# Harmonic law for an alternating surface cycle

> Each growth site passes irreversibly through $n$ states in sequence, leaving state $i$ with pseudo-first-order rate constant $k_i$. In the steady state the number of cycles per site and unit time is
> $$R=\frac{1}{\dfrac1{k_1}+\dfrac1{k_2}+\dots+\dfrac1{k_n}},$$
> and the fraction of sites waiting in state $i$ is $\theta_i=R/k_i$.

The comments below take this statement phrase by phrase, with tungsten growth from WF₆ and silane as the model.

## Comments on the premises

**"states in sequence"** The model has three states:

1. The site is open and waits for WF₆.
2. The site carries fluorine and waits for silane.
3. The site holds reaction products and waits for their release, after which it is open again.

One cycle adds one tungsten atom. The assumed net reaction, which balances in every element, is

$$\mathrm{WF_6+SiH_4\to W+SiF_4+2\,HF+H_2}.$$

Both gases are present together at constant pressure. The alternation lies in the history of each site, not in the gas supply.

**"pseudo-first-order"** A site in state 1 reacts at a rate proportional to the WF₆ pressure $p_A$. With $p_A$ constant, the product of coefficient and pressure is a constant $k_1$ with the unit of inverse time. For an ideal gas at temperature $T$ with a Maxwell velocity distribution, the Hertz–Knudsen flux gives

$$k_1=\frac{s_A\,a\,p_A}{\sqrt{2\pi m_A k_BT}},\qquad k_2=\frac{s_B\,a\,p_B}{\sqrt{2\pi m_B k_BT}}.$$

Here $a$ is the area of a site, $m$ the molecular mass, and $s$ the probability that an impact on a site in the right state reacts. The index $B$ denotes silane. The release constant $k_3$ contains no pressure.

**"per site"** Two different denominators are in play. The constant $k_i$ counts events per site *in state $i$*, whereas $R$ counts cycles per site *of any state*. The factor $\theta_i$ converts one into the other. All sites obey the same law, and $\theta_i$ means the expected fraction, which equals the probability that a given site is in state $i$.

## First derivation: balance of populations

**"in the steady state"** Let $n\ge2$ and count the states cyclically, so that state 0 is state $n$. Each state gains sites from its predecessor and loses them to its successor:

$$\frac{d\theta_i}{dt}=k_{i-1}\theta_{i-1}-k_i\theta_i .$$

Setting every derivative to zero gives $k_{i-1}\theta_{i-1}=k_i\theta_i$ for each $i$. All the flows $k_i\theta_i$ therefore share one value. The flow out of state $n$ completes a cycle, so this value is $R$, and

$$\theta_i=\frac{R}{k_i}.$$

**The missing equation.** The $n$ balances add up to $0=0$, so they leave the common flow undetermined. The condition that every site is in some state supplies what is missing:

$$1=\sum_i\theta_i=R\sum_i\frac1{k_i}.$$

Solving for $R$ gives the harmonic law.

**Is the steady state reached?** Setting derivatives to zero finds a steady state but does not show that the surface approaches it. Write the balances as $d\boldsymbol\theta/dt=M\boldsymbol\theta$. The matrix $M$ has $-k_i$ on its diagonal and $k_i$ in the place that leads from $i$ to $i+1$. Two permutations contribute to the determinant, the identity and the full cycle, so the eigenvalues $\lambda$ satisfy

$$\prod_i(\lambda+k_i)-\prod_i k_i=0 .$$

Suppose $\lambda\neq0$ and $\operatorname{Re}\lambda\ge0$. Then

$$|\lambda+k_i|^2=k_i^2+2k_i\operatorname{Re}\lambda+|\lambda|^2>k_i^2$$

for every $i$. The first product would exceed the second in magnitude, which contradicts the equation. Every nonzero eigenvalue thus has a negative real part.

At $\lambda=0$ the derivative of the left side is $\prod_i k_i\sum_j 1/k_j>0$, so zero is a simple root. All other contributions to $\boldsymbol\theta(t)$ decay. Since the sum of the $\theta_i$ is conserved, every starting distribution tends to $\theta_i=R/k_i$.

## Second derivation: the clock of a single site

**"waiting"** Follow one site instead of the population. A constant probability $k_i$ per unit time of leaving state $i$ makes the waiting time $T_i$ exponentially distributed, with mean

$$\langle T_i\rangle=\int_0^\infty t\,k_i e^{-k_it}\,dt=\frac1{k_i}.$$

A cycle lasts $T_1+\dots+T_n$. Means add, so the mean cycle time is

$$\tau=\sum_i\frac1{k_i}.$$

**From mean time to rate.** The mean of an inverse is in general not the inverse of the mean, so $1/\tau$ needs an argument. Start the clock when the site first enters state 1. Let $S_N$ be the duration of the first $N$ cycles and $N(t)$ the number completed by time $t$. By definition

$$S_{N(t)}\le t<S_{N(t)+1}.$$

Divide by $N(t)$. Successive cycles are independent and have the same distribution, so by the strong law of large numbers $S_N/N\to\tau$ with probability one. As $t$ grows, $N(t)$ grows without bound, and both outer terms tend to $\tau$. Hence $t/N(t)\to\tau$, and the long-time cycle rate of the site is $1/\tau$.

**From cycles to time fractions.** The time spent in state $i$ up to $t$ lies between its sum over $N(t)$ cycles and its sum over $N(t)+1$ cycles. Each sum, divided by its number of cycles, tends to $1/k_i$. The fraction of time spent in state $i$ therefore tends to

$$\frac{1/k_i}{\tau}.$$

**From one site's time to many sites.** The law speaks of a fraction of sites, and so far there is a fraction of time. In a steady state the probability $\theta_i$ of finding the site in state $i$ does not change. The expected fraction of any interval spent in state $i$ is then $\theta_i$, whatever the length of the interval. The wait before the first entry into state 1 is finite and drops out of the long-time fraction. That fraction lies between 0 and 1, so by the bounded convergence theorem its expectation has the same limit as the fraction itself:

$$\theta_i=\frac{1}{k_i\tau}.$$

Cycles are completed at the rate $k_n\theta_n=1/\tau$ per site, so $R=1/\tau$ and $\theta_i=R/k_i$.

## What each route assumes

**Common premises.** There is one closed sequence, without branches or reverse steps. The $k_i$ are positive, constant in time, equal for all sites and independent of the state of neighbouring sites.

**Population balance.** The chance of leaving a state must not depend on how long the site has already waited there. The existence of the steady state and the approach to it are proved, not assumed.

**Single-site clock.** Successive cycles must be independent and have a finite mean duration. The passage from time fractions to site fractions takes the steady state as a premise. The limits for one site use the waiting times through their means. They therefore also hold for waiting times that are not exponential, provided $1/k_i$ is replaced by $\langle T_i\rangle$.

## Comments on using the law

**"harmonic"** The harmonic mean of the rate constants is $n/\sum_i(1/k_i)$. The cycle rate is this mean *divided by $n$*, because one cycle needs all $n$ steps. If $k_{\min}$ is the smallest constant, then

$$\frac{k_{\min}}{n}\le R<k_{\min}.$$

The left bound follows from $1/k_i\le1/k_{\min}$, and the right one from the positive waiting times in the other states.

**"irreversibly"** Let a fluorinated site in the three-state model return to state 1 with rate constant $r$, without depositing tungsten. The net flow is then $R=k_1\theta_1-r\theta_2=k_2\theta_2=k_3\theta_3$, and normalisation gives

$$\frac1R=\frac1{k_1}\left(1+\frac r{k_2}\right)+\frac1{k_2}+\frac1{k_3}.$$

Each wait in state 1 still has mean $1/k_1$, but a site may wait there several times per deposited atom, so the first term now also contains $r$ and $k_2$. The harmonic law returns at $r=0$.

**Fractions as reaction orders.** Differentiating $\ln R=-\ln\sum_j(1/k_j)$ gives

$$\frac{\partial\ln R}{\partial\ln k_i}=\frac{R}{k_i}=\theta_i .$$

With $s_A$ and $s_B$ independent of pressure, $k_1\propto p_A$ and $k_2\propto p_B$. The local reaction order in WF₆ is then $\theta_1$ and that in silane is $\theta_2$. Their sum is $1-\theta_3$. Fractional orders thus arise although each step is first order.

**Finite changes.** If $k_i$ falls by the fraction $\delta$, with $0<\delta<1$, its waiting time is divided by $1-\delta$. The relative loss of cycle rate is

$$\frac{R-R'}{R}=\frac{\theta_i\,\delta}{1-\delta+\theta_i\,\delta}.$$

Since $\theta_i<1$, this loss is smaller than $\delta$.

## A worked tungsten model

Take surface and gas at 600 K, with 1 Pa of WF₆ (297.83 amu) and 0.5 Pa of silane (32.12 amu). The assumed parameters are a site area $a$ of 0.1 nm², reaction probabilities $s_A=$ 0.01 and $s_B=$ 0.002, and a release constant $k_3$ of 20 s⁻¹. The formulas above give:

| State | $k_i$ (s⁻¹) | Mean wait (ms) | Fraction of sites |
|---|---|---|---|
| 1, waits for WF₆ | 6.23 | 160 | 0.218 |
| 2, waits for silane | 1.90 | 527 | 0.715 |
| 3, waits for release | 20 | 50 | 0.0678 |

The waits add up to a cycle time of 737 ms, so $R$ is 1.36 s⁻¹. With an assumed film volume $v$ of 0.016 nm³ per deposited tungsten atom, the thickness grows at

$$G=\frac{vR}{a},$$

which is 13.0 nm/min in this model.

**Reading the table for uniformity.** Most sites wait for silane, so the growth rate responds most strongly to the silane pressure. Let one pressure be lower by 10 % at some place on the wafer, with everything else unchanged. If that gas is silane, the model's local growth rate is lower by 7.36 %. If it is WF₆, the growth rate is lower by 2.36 %. The same relative pressure drop thus causes a larger thickness error in the gas for which more sites are waiting.

The cycle rate follows $k_2$ at low silane pressure, then bends away and levels off at 4.75 s⁻¹, the limit set by the waits for WF₆ and for release. Plotted are $R$ and $k_2$ against $p_B$, with the WF₆ pressure held at 1 Pa, the temperature at 600 K and the other parameters as in the worked model.

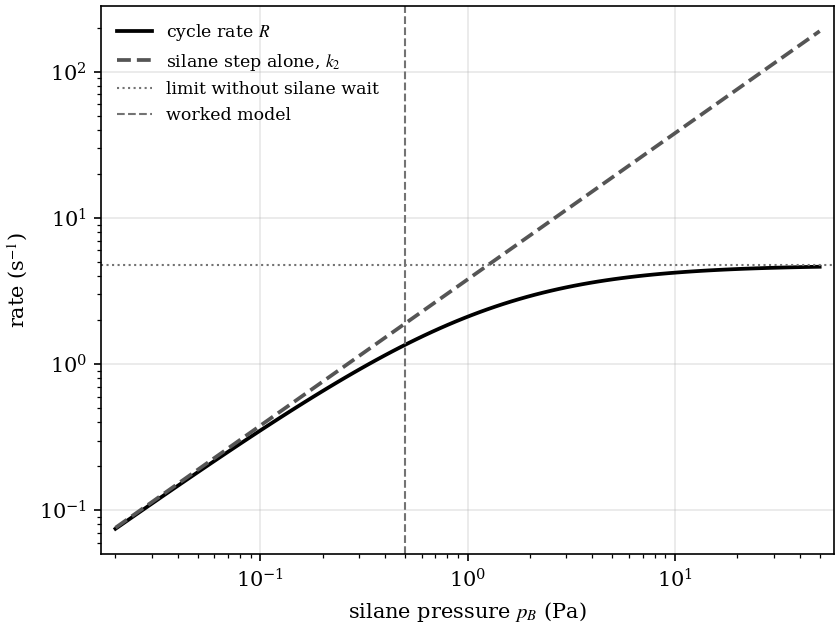

